Optimum aperture angle and current-resolution exponent of an electron column

Opening the aperture of an electron column spreads the beam and weakens the Coulomb blur, but it increases the lens blur. When both blurs follow power laws, the best half-angle and the growth of the minimum blur with current follow in closed form.

1. Premises and conventions

The beam current at the target is I. The convergence half-angle at the target is a, measured in radians. The two are independent controls: a can be changed while I is held fixed.

Blur means the rms displacement of an electron along one transverse axis in the target plane. The two contributions are

s_C = A I^m / a^p (Coulomb blur)
s_L = B a^q (lens blur)

The quantities A, B, m, p and q are positive and do not depend on I or a over the range considered. Other blur contributions are left out of the model.

The total displacement of an electron is x = x_C + x_L. Both parts have zero mean and finite variance, and they are uncorrelated. Averaging the square gives

⟨x²⟩ = ⟨x_C²⟩ + 2⟨x_C x_L⟩ + ⟨x_L²⟩ = s_C² + s_L²

because the middle term vanishes. The total blur D therefore obeys

D² = A² I^(2m) a^(−2p) + B² a^(2q)

2. Lens blur of a chromatic-limited column

In a chromatic-limited column, the lens blur comes from the energy spread of the beam. Let E = eV be the mean kinetic energy after acceleration through the voltage V, and let ε be the deviation of one electron from E. The chromatic coefficient C_c, referred to the target side, is defined by the focus shift

Δz = C_c ε/E

With this definition, any relativistic correction is contained in the value of C_c.

To first order in the angles, an electron with slope θ_x misses its ideal position by θ_x Δz in magnitude. Let the slope be independent of ε, and let ε have zero mean and standard deviation σ_E. Then

s_L² = ⟨θ_x²⟩ C_c² σ_E²/E²

For a uniformly filled circular aperture, the slopes fill a disk of radius a evenly. With θ_x = r cos φ, the average is

⟨θ_x²⟩ = (1/(πa²)) ∫₀^a r³ dr ∫₀^(2π) cos²φ dφ = (1/(πa²)) (a⁴/4) π = a²/4

Taking the square root gives

s_L = [C_c σ_E/(2E)] a

This is the lens law with q = 1 and B = C_c σ_E/(2E).

3. The best half-angle

Minimising D is equivalent to minimising D², since D is positive. At fixed current,

∂(D²)/∂a = −2p A² I^(2m) a^(−2p−1) + 2q B² a^(2q−1)
= (2/a)(q s_L² − p s_C²)

The derivative vanishes when

p s_C² = q s_L²

As a increases from zero, q s_L² rises continuously from zero without bound, while p s_C² falls continuously from arbitrarily large values towards zero. The two curves cross once. Below the crossing the derivative is negative, and above it the derivative is positive. The crossing is therefore the single global minimum of the model.

To solve for the angle, insert the power laws:

p A² I^(2m) a^(−2p) = q B² a^(2q)

Multiplying by a^(2p) and dividing by q B² gives

a^(2(p+q)) = (p/q) (A I^m/B)²

The optimum half-angle, marked by an asterisk, is therefore

a* = (p/q)^(1/(2(p+q))) (A I^m/B)^(1/(p+q))

It scales with current as I^(m/(p+q)).

The balance condition also fixes how the squared blur is shared. Substituting s_C² = (q/p) s_L² into D² = s_C² + s_L² gives

s_L²/D² = p/(p+q)
s_C²/D² = q/(p+q)

The two blurs are equal at the optimum if p = q. If p is larger than q, the lens blur is the larger one.

4. Minimum blur and the current exponent

From the lens share, the minimum blur D* satisfies

D*² = [(p+q)/p] B² (a*)^(2q)

The solution for a* gives

(a*)^(2q) = (p/q)^(q/(p+q)) (A I^m/B)^(2q/(p+q))

Now collect powers. The exponent of p is −1 + q/(p+q) = −p/(p+q). The exponent of B is 2 − 2q/(p+q) = 2p/(p+q). Hence

D*² = (p+q) p^(−p/(p+q)) q^(−q/(p+q)) B^(2p/(p+q)) (A I^m)^(2q/(p+q))

Taking the square root yields

D* = √(p+q) p^(−p/(2(p+q))) q^(−q/(2(p+q))) B^(p/(p+q)) (A I^m)^(q/(p+q))

All factors except the last are independent of current, so

D* ∝ I^g, with g = mq/(p+q)

A second route confirms the exponent. Along the line of optimum angles, a change of I also changes a*, but ∂(D²)/∂a is zero there. The total derivative of D*² with respect to I therefore equals the partial derivative at fixed a:

d(D*²)/dI = 2m s_C²/I

Dividing by 2D*²/I gives

d ln D*/d ln I = m s_C²/D*² = mq/(p+q)

Inverting the scaling law gives the current that a blur budget permits:

I ∝ D*^(1/g) = D*^((p+q)/(mq))

This relation applies when the angle is re-optimised for each current.

5. Cost of a wrong angle

Set the half-angle to a = t a*, where t is a positive number. The Coulomb part of D² is multiplied by t^(−2p), and the lens part by t^(2q). With the shares from section 3,

D²/D*² = [q t^(−2p) + p t^(2q)]/(p+q)

At t = 1 the right-hand side equals 1, as required.

Suppose the current is doubled while the aperture stays at its old optimum. The new optimum angle is larger by the factor 2^(m/(p+q)), so the old setting corresponds to t = 2^(−m/(p+q)) relative to the new optimum. The formula then gives the penalty for leaving the aperture unchanged.

6. Numerical illustration: a chromatic-limited 50 kV mask writer

Consider a model mask writer with V = 50 kV, q = 1 and a beam current of 1000 nA. The following parameters are assumed:

Chromatic coefficient: C_c = 50 mm
Rms energy spread: σ_E = 0.5 eV
Coulomb exponents: m = 0.75 and p = 1.5
Reference Coulomb blur: s_ref = 2 nm at I_ref = 500 nA and a_ref = 0.005 rad

The reference point fixes the Coulomb constant through A = s_ref a_ref^p/I_ref^m.

Step 1: lens coefficient. With E = eV,

B = C_c σ_E/(2E) = 250 nm per radian

Step 2: Coulomb strength. At the operating current,

A I^m = s_ref a_ref^p (I/I_ref)^m = 0.00119 nm rad^p

Step 3: optimum angle. The formula of section 3 gives

a* = 8.06 mrad

Step 4: blur contributions at this angle.

s_C = 1.64 nm
s_L = 2.01 nm

The balance can be checked directly: p s_C² = 4.06 nm² and q s_L² = 4.06 nm².

Step 5: minimum total blur.

D* = √(s_C² + s_L²) = 2.60 nm

Step 6: effect of current. The exponent is

g = mq/(p+q) = 0.30

Doubling the current and re-optimising the angle multiplies the minimum blur by 2^g = 1.23, which gives 3.20 nm. The new half-angle is 9.92 mrad. If the aperture is left at the old angle, the blur becomes 3.42 nm, a factor of 1.07 above the new minimum.

How does the blur depend on the half-angle, and where does its minimum move when the current is doubled? The plot shows s_C, s_L and D at 1000 nA, together with D at twice that current, for V = 50 kV and the assumed column parameters listed above. The minimum of D lies at a wider angle than the crossing of s_C and s_L, and doubling the current moves it to a still wider angle and a larger blur.

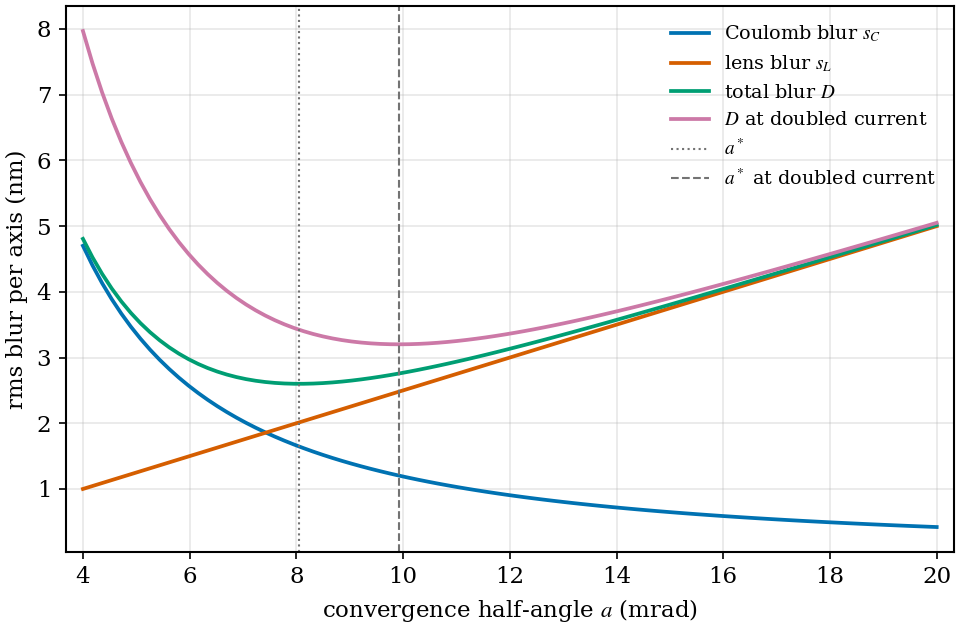

In the other direction, halving the permitted blur reduces the permitted current to a fraction (1/2)^(1/g) = 0.0992 of its former value, even with the angle re-optimised. For this model writer, the optimum at 1000 nA is a half-angle of 8.06 mrad with a total rms blur of 2.60 nm per axis.